# Turn-around fluence of the gate voltage: why it is not the point of zero net charge

A constant electron current is driven from the substrate through a gate oxide at positive gate bias. Some injected electrons are trapped, and holes generated by the stress are trapped as well. The gate voltage needed to hold the current first falls, then rises. The task is to find the injected fluence at which the drift reverses.

## Model and conventions

$P$ is the number of electrons injected per unit area. $N_e$ and $N_h$ are the areal densities of electron and hole traps, all empty at $P=0$. The trapped densities $n_e$ and $n_h$ obey independent first-order kinetics without detrapping or recombination:

$$\frac{dn_e}{dP}=k_e(N_e-n_e),\qquad \frac{dn_h}{dP}=k_h(N_h-n_h).$$

Both coefficients have the dimension of an area. $k_h$ is an effective coefficient per injected electron, so it includes the generation of holes. The solutions are

$$n_e=N_e\left(1-e^{-k_eP}\right),\qquad n_h=N_h\left(1-e^{-k_hP}\right).$$

The current is taken to depend on the field at the substrate side alone, so constant current fixes that field. Let the trapped charges sit in a sheet at distance $x$ from the gate. By Gauss's law, a trapped electron density $n_e$ raises the field between gate and sheet by $qn_e/\varepsilon$, where $q>0$ is the elementary charge and $\varepsilon$ the permittivity. The gate voltage rises by this field times $x$. Holes act with the opposite sign. With both charges at the same $x$,

$$\Delta V=\frac{qx}{\varepsilon}(n_e-n_h)=A_e\left(1-e^{-k_eP}\right)-A_h\left(1-e^{-k_hP}\right),$$

$$A_e=\frac{qxN_e}{\varepsilon},\qquad A_h=\frac{qxN_h}{\varepsilon}.$$

All four parameters are positive, with $k_h>k_e$ and $A_hk_h>A_ek_e$.

The example is a model nitrided oxide, 8 nm thick. Its parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Relative permittivity | 4.5 |
| Sheet position $x$ as a fraction of the thickness | 0.75 |
| Electron traps in a reference oxide, $N_{\mathrm{ref}}$ | 2 × 10¹² $\mathrm{cm^{-2}}$ |
| Fraction $r$ of these traps left in the nitrided oxide | 0.3 |
| Hole traps $N_h$ | 5 × 10¹¹ $\mathrm{cm^{-2}}$ |
| $k_e$ | 10⁻¹⁷ $\mathrm{cm^2}$ |
| $k_h$ | 10⁻¹⁶ $\mathrm{cm^2}$ |

The reduced electron trapping enters through $N_e=rN_{\mathrm{ref}}$, which gives 6.00 × 10¹¹ $\mathrm{cm^{-2}}$. The amplitudes are $A_e$ = 145 mV and $A_h$ = 121 mV. The injected electron current density is 10⁻⁴ $\mathrm{A/cm^2}$.

## An attempt that is wrong

> **Wrong from here to the end of this block.**
>
> 1. Trapped holes pull the gate voltage down, and trapped electrons push it up.
> 2. The drift reverses when the two influences balance.
> 3. Balance means that the trapped charges cancel, $n_e=n_h$, so the turn-around satisfies
>
> $$A_e\left(1-e^{-k_eP}\right)=A_h\left(1-e^{-k_hP}\right).$$
>
> 4. The nonzero root, found numerically, is $P_0$ = 1.79 × 10¹⁷ $\mathrm{cm^{-2}}$.
>
> **Wrong answer:** the gate voltage turns around at 1.79 × 10¹⁷ $\mathrm{cm^{-2}}$, after 287 s of stress.

## The symptom

Put the claimed turn-around back into the voltage. At $P_0$ the shift is zero, which is also its value before stress. The initial slope is

$$\left.\frac{d\Delta V}{dP}\right|_{P=0}=A_ek_e-A_hk_h<0,$$

so the voltage first falls below its starting value. To be back at that value at $P_0$, it must already have reversed.

Two points on either side of $P_0$ show the same thing:

| Fluence | $\Delta V$ |
|---|---|
| 0.9 $P_0$ | −4.73 mV |
| $P_0$ | 0 |
| 1.1 $P_0$ | 3.96 mV |

The shift passes through zero while rising. At a minimum, both neighbouring values would lie above the middle one.

The capture rates also disagree with the claim. At $P_0$, the number of electrons trapped per injected electron is 1.00 × 10⁻⁶, whereas the number of holes trapped per injected electron is 8.27 × 10⁻¹³. Negative charge is being added faster than positive charge, so the voltage is still moving upward.

## The faulty line

The fault is in line 3. The word "balance" in line 2 refers to a drift, which is a rate of change. Line 3 replaces it by a balance of accumulated charge. The two conditions are

$$\text{zero net charge: } n_e=n_h,\qquad \text{turn-around: } \frac{dn_e}{dP}=\frac{dn_h}{dP}.$$

The first sets $\Delta V$ to zero. The second sets its slope to zero.

## The mended derivation

Differentiate the shift and take out a positive factor:

$$\frac{d\Delta V}{dP}=A_ek_ee^{-k_eP}-A_hk_he^{-k_hP}
=e^{-k_hP}\left[A_ek_ee^{(k_h-k_e)P}-A_hk_h\right].$$

The sign of the slope is the sign of the bracket. Three facts settle the matter:

- At $P=0$ the bracket is $A_ek_e-A_hk_h$, which is negative.
- Since $k_h>k_e$, the bracket increases strictly with $P$.
- It grows without bound, so it passes through zero exactly once.

The drift therefore changes from falling to rising once, at

$$\boxed{P_*=\frac{1}{k_h-k_e}\ln\frac{A_hk_h}{A_ek_e}}$$

The premise $A_hk_h>A_ek_e$ makes the logarithm positive, so $P_*>0$.

The depth of the minimum follows from the zero-slope condition in the form $A_he^{-k_hP_*}=A_e(k_e/k_h)e^{-k_eP_*}$. Inserting this into the shift gives

$$\Delta V(P_*)=A_e-A_h-A_e\left(1-\frac{k_e}{k_h}\right)e^{-k_eP_*}.$$

This value is negative, because the voltage has fallen from zero all the way to $P_*$. Under the equal-position premise, the oxide thus holds net positive charge at the turn-around.

For the model oxide, $P_*$ = 2.36 × 10¹⁶ $\mathrm{cm^{-2}}$. At this fluence the electrons and holes trapped per injected electron are 4.74 × 10⁻⁶ and 4.74 × 10⁻⁶: the rates agree, as the turn-around requires.

## Size of the error

| Quantity | Wrong criterion | Correct turn-around |
|---|---|---|
| Fluence in $\mathrm{cm^{-2}}$ | 1.79 × 10¹⁷ | 2.36 × 10¹⁶ |
| Injected charge $qP$ in $\mathrm{C/cm^2}$ | 0.0287 | 0.00377 |
| Stress time $qP/J$ in s | 287 | 37.7 |
| Shift in mV | 0 | −78.8 |

The wrong criterion overstates the turn-around fluence by a factor of 7.61. At constant current the stress time is overstated by the same factor.

The slip also does damage in the other direction. Suppose the minimum of a voltage trace generated by this model is read as the neutral point. The trapped charge there would be reported as zero, while the model holds a net density of 3.27 × 10¹¹ positive elementary charges per $\mathrm{cm^2}$.

## What reduced electron trapping does to the two fluences

Write $A_e=rA_{\mathrm{ref}}$, where $A_{\mathrm{ref}}$ is the electron amplitude of the reference oxide, and keep the other parameters fixed. The turn-around moves by

$$P_*(r)-P_*(1)=\frac{\ln(1/r)}{k_h-k_e}.$$

Removing electron traps delays the turn-around logarithmically. It also deepens the minimum. Since the slope with respect to $P$ vanishes at $P_*$, the change of the minimum with $A_e$ comes from the explicit dependence alone:

$$\frac{d\,\Delta V(P_*)}{dA_e}=1-e^{-k_eP_*}>0.$$

A smaller $A_e$ gives a more negative minimum.

The zero crossing behaves differently. Beyond $P_*$ the voltage rises strictly towards its limit $A_e-A_h$. It therefore returns to zero at a finite fluence if and only if $A_e>A_h$, and this fluence lies beyond $P_*$. In the model this requires $r>N_h/N_{\mathrm{ref}}$ = 0.250.

As $A_e$ approaches $A_h$ from above, the crossing moves to infinity. To see this, choose any fixed $P>0$. At $A_e=A_h$ the shift there is $A_h(e^{-k_hP}-e^{-k_eP})<0$. By continuity it is still negative for $A_e$ slightly above $A_h$, so the crossing lies beyond the chosen $P$. Meanwhile $P_*$ tends to the finite value $\ln(k_h/k_e)/(k_h-k_e)$. The factor by which the wrong criterion errs has no upper bound.

A third model oxide, with an assumed fraction $r$ = 0.2, lies below the threshold:

| Fraction $r$ | $P_*$ in $\mathrm{cm^{-2}}$ | $\Delta V(P_*)$ in mV | Zero crossing in $\mathrm{cm^{-2}}$ |
|---|---|---|---|
| 1 | 1.02 × 10¹⁶ | −30.3 | 2.64 × 10¹⁶ |
| 0.3 | 2.36 × 10¹⁶ | −78.8 | 1.79 × 10¹⁷ |
| 0.2 | 2.81 × 10¹⁶ | −89.7 | none |

In the last row, the wrong criterion would deny that the drift reverses, although the voltage has a minimum at the fluence given by the boxed formula.

The plot below shows the shift against the injected fluence for $r$ = 0.3 and $r$ = 0.2, with all other parameters held at their values for the model oxide. For $r$ = 0.3 the voltage turns around at $P_*$ and crosses zero only later, at $P_0$. For $r$ = 0.2 it also turns around, but stays below zero.

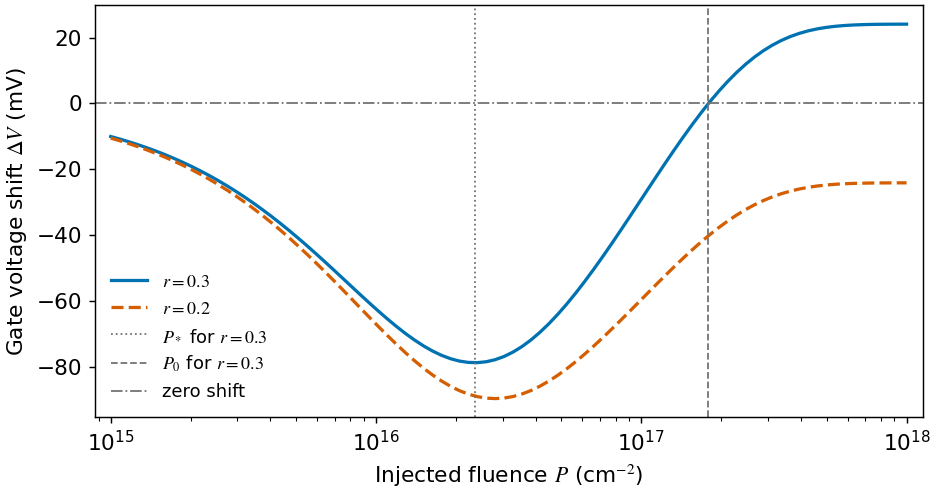

## If the charges sit at different depths

Let the electrons be centred at a fixed distance $x_e$ from the gate and the holes at a fixed distance $x_h$. The amplitudes become $A_e=qx_eN_e/\varepsilon$ and $A_h=qx_hN_h/\varepsilon$. As long as $A_hk_h>A_ek_e$, the same derivation gives

$$P_*=\frac{1}{k_h-k_e}\ln\frac{x_hN_hk_h}{x_eN_ek_e}.$$

The condition for zero net charge, $n_e=n_h$, does not contain the distances, while the condition for zero shift is $x_en_e=x_hn_h$. For $x_e\neq x_h$ and $P>0$, these two conditions cannot hold together. Neutrality, zero shift and turn-around are then three separate conditions, and the drift reverses at the one that sets the slope of the voltage to zero.